# Runaway electrons: from the Dreicer field to the generation rate

**Student:** Friction between charges weakens with speed, so a fast electron in a field should speed up without end. Where does that start, and how many electrons get there?

**Lecturer:** We build it in eight problems. Premises: a uniform plasma, a steady field $E$, no magnetic force, non-relativistic speeds. The background electrons are Maxwellian with density $n$ and temperature $T$ in energy units. The ions are at rest, infinitely heavy, of charge $Ze$, and neutralise the electrons. Until Problem 8 all collisions are Coulomb collisions. Let $v_T=\sqrt{T/m}$, and let $\mu$ be the cosine of the angle between the velocity and the electric force on an electron. For $v\gg v_T$ the Fokker–Planck collision term is

$$C[f]=\Gamma\left\{\frac1{v^2}\partial_v\left[f+\frac{v_T^2}{v}\partial_v f\right]+\frac{Z+1}{2v^3}\partial_\mu\left[(1-\mu^2)\partial_\mu f\right]\right\},\qquad \Gamma=\frac{ne^4\ln\Lambda}{4\pi\varepsilon_0^2m^2}.$$

## Problem 1. The critical speed

*Find the speed at which the field balances the drag on an electron moving along the force.*

**Lecturer:** The first term in the bracket lowers the speed at the rate $\Gamma/v^2$, a drag force $m\Gamma/v^2$. Setting it equal to $eE$ gives

$$v_c^2=\frac{m\Gamma}{eE}=\frac{T}{m}\frac{E_D}{E},\qquad E_D=\frac{ne^3\ln\Lambda}{4\pi\varepsilon_0^2T}.$$

$E_D$ is the Dreicer field. Above $v_c$ the drag is weaker than the force, so the electron gains speed.

**Student:** So the critical kinetic energy is $TE_D/E$?

**Lecturer:** Half of that. It is $mv_c^2$ that equals $TE_D/E$.

**Student:** And the ions? They deflect the electron, and your balance ignores them.

**Lecturer:** Deflection changes $\mu$ at fixed $v$, so it is absent from the speed balance at $\mu=1$. It enters the number of electrons that reach $v_c$, in Problem 4.

## Problem 2. One small parameter

*Write the steady kinetic equation with $w=v/v_c$, $\varepsilon=E/E_D$ and $\kappa=Z+1$.*

**Lecturer:** The field accelerates at $eE/m=\Gamma/v_c^2$, and $v_T^2/v_c^2=\varepsilon$. Multiplying the equation by $v_c^3/\Gamma$ gives

$$\mu f_w+\frac{1-\mu^2}{w}f_\mu=\frac1{w^2}\partial_w\left[f+\frac{\varepsilon}{w}f_w\right]+\frac{\kappa}{2w^3}\partial_\mu\left[(1-\mu^2)f_\mu\right].$$

**Student:** Then drop the $\varepsilon$ term, since $E\ll E_D$.

**Lecturer:** Not below $w=1$. The Maxwellian is $\exp(-w^2/2\varepsilon)$, whose derivative brings down $1/\varepsilon$. There the two terms in the first bracket cancel, so they are equally large.

## Problem 3. Equations on the forward axis

*Put $\ln f=a(w)-b(w)y+c(w)y^2+\dots$ with $y=1-\mu$, and find the equations for $a$ and $b$.*

**Lecturer:** Insert the series and collect powers of $y$. The powers $y^0$ and $y^1$ give

$$a'\left(1-\frac1{w^2}\right)=\frac{\varepsilon}{w^3}\left(a''+a'^2-\frac{a'}{w}\right)-\frac{\kappa b}{w^3},\tag{A}$$

$$-a'-b'\left(1-\frac1{w^2}\right)+\frac{2b}{w}=\frac{\varepsilon}{w^3}\left(-b''-2a'b'+\frac{b'}{w}\right)+\frac{\kappa}{w^3}\left(b^2+b+4c\right).\tag{B}$$

**Student:** Every equation calls for the next coefficient. That never closes.

**Lecturer:** It closes for a narrow forward beam. Seek a solution with $b\gg1$ and with the higher coefficients of order $b$. In the power $y^2$ the terms of order $b^2$ then dominate, together with $b'$, which can grow as large:

$$b'=-\frac{\kappa}{2w^3}\left(b^2+8bc\right).\tag{C}$$

## Problem 4. The exponent

*For $0<w<1$ expand $a'=A_0/\varepsilon+A_1/\sqrt\varepsilon+A_2$ and $b=B_1/\sqrt\varepsilon+B_2$. Find $A_0$, $B_1$ and $A_1$.*

**Lecturer:** Order $1/\varepsilon$ in (A) reads $A_0(1-1/w^2)=A_0^2/w^3$. The root that joins the Maxwellian slope $-w$ at small $w$ is

$$A_0=w^3-w.$$

Order $1/\varepsilon$ in (B) reads $-A_0=\kappa B_1^2/w^3$, so a forward-peaked beam has

$$B_1=w^2\sqrt{\frac{1-w^2}{\kappa}}.$$

Order $1/\sqrt\varepsilon$ in (A) is $A_1(1-1/w^2)=(2A_0A_1-\kappa B_1)/w^3$, hence

$$A_1=-\frac{\sqrt\kappa\,w}{\sqrt{1-w^2}}.$$

Integrating from 0 to 1 gives $-1/4$ for $A_0$ and $-\sqrt\kappa$ for $A_1$. At the critical speed $f$ carries the factor

$$\exp\left(-\frac1{4\varepsilon}-\sqrt{\frac{\kappa}{\varepsilon}}\right).$$

**Student:** A Maxwellian at $w=1$ would give $\exp(-1/2\varepsilon)$. Where did half the exponent go?

**Lecturer:** The field lifts the tail. In $A_0$ the term $-w$ is the Maxwellian and $w^3$ is the field's contribution, which integrates to $+1/4$. The second exponent is the price of deflection: $A_1$ comes from the term $\kappa b$, the loss of electrons from the axis.

## Problem 5. The next order and its two ends

*Find $A_2$ and the powers it gives to $f$ near $w=0$ and $w=1$.*

**Lecturer:** At this order $b'$ is small beside $b^2$, so (C) gives $c=-b/8$. Order $1/\sqrt\varepsilon$ in (B) is

$$-A_1-B_1'\left(1-\frac1{w^2}\right)+\frac{2B_1}{w}=-\frac{2A_0B_1'}{w^3}+\frac{\kappa}{w^3}\left(2B_1B_2+\frac{B_1}{2}\right),$$

which yields

$$B_2=\frac{w^2}{2(1-w^2)}-\frac14-\frac{2-5w^2}{2\kappa}.$$

Order 1 in (A) is $A_2(1-1/w^2)=(A_0'+A_1^2+2A_0A_2-A_0/w-\kappa B_2)/w^3$, and so

$$A_2=\frac{1}{w(1-w^2)}\left[\frac{\kappa w^2}{2(1-w^2)}+\frac\kappa4+1-\frac{w^2}{2}\right].$$

Near $w=0$ this is $(\kappa/4+1)/w$. Near $w=1$ it contains $(\kappa/8+1/4)/(1-w)$, beside a term in $(1-w)^{-2}$. Thus $f$ acquires the factors $w^{\kappa/4+1}$ and $(1-w)^{-(\kappa/8+1/4)}$ at the two ends.

**Student:** The first factor makes $f$ vanish for slow electrons. That can't be a Maxwellian.

**Lecturer:** The beam premise $b\gg1$ fails there, because $b\approx w^2/\sqrt{\kappa\varepsilon}$ is of order one at $w\sim\varepsilon^{1/4}$. In that range set $t=w\varepsilon^{-1/4}$ and $f\propto e^{-w^2/2\varepsilon}F(t,\mu)$. To leading order

$$tF_t=t^4\mu F+\frac\kappa2\partial_\mu\left[(1-\mu^2)F_\mu\right],\qquad F\to1\ \text{ for }\ t\to0.$$

No $\varepsilon$ is left in it. To join the beam, $F$ must contain $t^{\kappa/4+1}$ at large $t$, which equals $w^{\kappa/4+1}\varepsilon^{-(\kappa/4+1)/4}$. The link to the Maxwellian therefore supplies the factor $\varepsilon^{-(\kappa/4+1)/4}$.

## Problem 6. Through the critical speed

*With $\eta=w-1$, continue the solution from $\eta<0$ to $\eta>0$.*

**Lecturer:** For $|\eta|\sim\varepsilon^{1/3}$ the leading terms of (A) and (B) are $2\eta a'=\varepsilon a'^2-\kappa b$ and $-a'=\kappa b^2$. Eliminating $a'$ gives

$$\varepsilon\kappa b^3+2\eta b-1=0.$$

By the rule of signs this has one positive root for each $\eta$. The root runs from $\sqrt{2|\eta|/(\varepsilon\kappa)}$ below the layer, which is $B_1/\sqrt\varepsilon$ near $w=1$, to $1/(2\eta)$ above it. Integrating $a'=-\kappa b^2$ along the root gives

$$a=\frac{\kappa b}{2}+\frac{\varepsilon\kappa^2b^4}{4}+\text{const}.$$

**Student:** You have a new layer with its own large numbers, of order $\varepsilon^{-1/3}$. Why don't they spoil the exponent?

**Lecturer:** Far below the layer the two terms become $\eta^2/\varepsilon+\sqrt{2\kappa|\eta|/\varepsilon}$ plus a part that vanishes. These are the end forms of the exponents in Problem 4. Far above, both terms vanish. With the constant matched below, no further exponent remains above.

For $w>1$ outside the layer, set $\varepsilon=0$. As $\eta\to0$, $b=1/(2\eta)$ leads, so $b'=-2b^2$ and (C) gives $c=(4/\kappa-1)b/8$. Equations (A) and (B) at the next order then yield

$$b=\frac1{2\eta}+\frac14+\frac2\kappa,\qquad a'=-\frac{\kappa}{4\eta^2}+\frac{\kappa/4-1}{\eta}.$$

Here $f$ contains $\eta^{\kappa/4-1}$.

## Problem 7. The rate

*Collect the powers of $\varepsilon$ and find the number of runaways produced per volume and time.*

**Lecturer:** Inside the layer the natural variable is $\xi=\eta\varepsilon^{-1/3}$, and the equation for the part of $a$ of order one is free of $\varepsilon$. Each power of $|\eta|$ at its edges is thus traded for a power of $|\xi|$:

| Link | Factor in $f$ |
|---|---|
| Maxwellian to beam | $\varepsilon^{-(\kappa/4+1)/4}$ |
| Beam to layer | $\varepsilon^{-(\kappa/8+1/4)/3}$ |
| Layer to $w>1$ | $\varepsilon^{-(\kappa/4-1)/3}$ |

The terms without $\kappa$ cancel, and the product is $\varepsilon^{-3\kappa/16}$.

**Student:** That is a distribution function on an axis. I asked for a rate.

**Lecturer:** For $w>1$, with the diffusion term dropped, the kinetic equation integrated over $\mu$ says that

$$S=2\pi\Gamma\int_{-1}^{1}(w^2\mu-1)f\,d\mu$$

does not depend on $w$. This is the flux of electrons through a sphere in velocity space. The Maxwellian has the prefactor $n/[(2\pi)^{3/2}v_T^3]$, so $f$ is this prefactor times the factors found above times a function $G(w,\mu)$ free of $\varepsilon$. Therefore

$$S=C(Z)\,n\nu\left(\frac{E_D}{E}\right)^{3(Z+1)/16}\exp\left[-\frac{E_D}{4E}-\sqrt{\frac{(Z+1)E_D}{E}}\right],\qquad \nu=\frac{\Gamma}{v_T^3}.$$

The number $C(Z)=(2\pi)^{-1/2}\int(w^2\mu-1)G\,d\mu$ depends on $Z$ alone. Matching powers of $\varepsilon$ does not determine it. The premises are those of the opening, with $E\ll E_D$ as the leading asymptotic limit.

## Problem 8. A pulsed inductive nitrogen plasma

*The electron density is 10¹⁹ m⁻³ and the field keeps one sign for 20 µs. Assume $T$ = 3 eV, a constant induced field of 40 V/m and ions with $Z$ = 1. (a) Find the Coulomb-only rate in terms of $C(Z)$. (b) Add a model drag from the neutral gas.*

**Lecturer:** For (a), take the convention $\Lambda=12\pi n\lambda_D^3$ with $\lambda_D=\sqrt{\varepsilon_0T/(ne^2)}$. The steps are:

- $\ln\Lambda$ = 10.1
- $E_D$ = 881 V/m, so $E/E_D$ = 0.0454
- critical kinetic energy $mv_c^2/2$ = 33.0 eV
- $\nu$ = 2.13 × 10⁸ s⁻¹
- exponents $E_D/(4E)$ = 5.51 and $\sqrt{(Z+1)E_D/E}$ = 6.64

The rate per electron is $S/n$ = $C$ × 3620 s⁻¹. Over the pulse, at constant $n$, the runaways make up $C$ times 0.0724 of the electrons.

**Student:** You derived a steady rate. This is a pulse.

**Lecturer:** Compare the pulse with the collision time at the critical speed, $v_c^3/\Gamma$ = 0.485 µs. It is less than a tenth of the pulse, so we use the steady rate for the plateau.

**Student:** But the gas is weakly ionised. An electron at the critical energy also hits molecules, and they aren't in your formula.

**Lecturer:** That is part (b). Assume a neutral density $N$ = 10²⁰ m⁻³, which puts the ionised fraction $n/(n+N)$ below a tenth. Assume also that the molecules of this model gas take energy continuously, with a constant loss $L$ = 2 × 10⁻¹⁹ eV m² per molecule. The extra drag force is $NL$, and with $d=NL/(eE)$ it adds $d\,w^{-2}\partial_w(w^2f)$ to the right side of the scaled equation. Leave out deflection by the molecules. At order $1/\varepsilon$ on the axis, with $d$ fixed and below 1,

$$A_0(1-d)=\frac{A_0}{w^2}+\frac{A_0^2}{w^3}\quad\Rightarrow\quad A_0=(1-d)w^3-w.$$

The slope vanishes at $w^2=1/(1-d)$. Integrating up to there gives $-1/[4(1-d)]$, so the leading exponent becomes

$$-\frac{E_D}{4(E-NL/e)}.$$

The neutral drag subtracts from the field.

**Student:** How much does that matter here?

**Lecturer:** $NL/e$ is 20.0 V/m, so $d$ = 0.500. The leading exponent grows in size from 5.51 to 11.0, and the leading exponential falls by the factor 0.00406. That is a reduction by more than a hundred. In this model plasma the Coulomb rate of part (a) therefore can't stand once the assumed neutral drag is included: the field left over after neutral drag controls the leading exponential.

The leading exponential is plotted against the field $E$, with Coulomb drag only and with the neutral drag added, at fixed $n$ = 10¹⁹ m⁻³, $T$ = 3 eV, $N$ = 10²⁰ m⁻³ and $L$ = 2 × 10⁻¹⁹ eV m². The neutral drag lowers it at every field shown, and the gap between the curves widens steeply as the field is reduced towards $NL/e$.

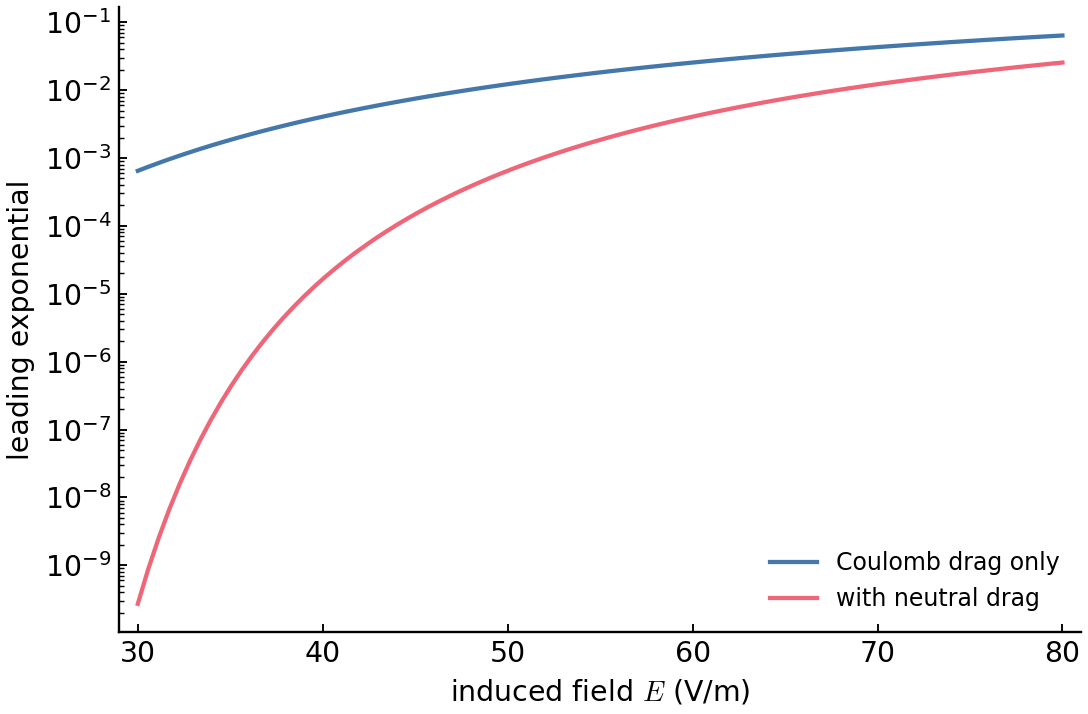

**Student:** And if I raise the gas density further?

**Lecturer:** At $N=eE/L$, here 2.00 × 10²⁰ m⁻³, the drag from the molecules alone equals the force. From that density on, no electron of the model gains speed along the axis, and runaway ends.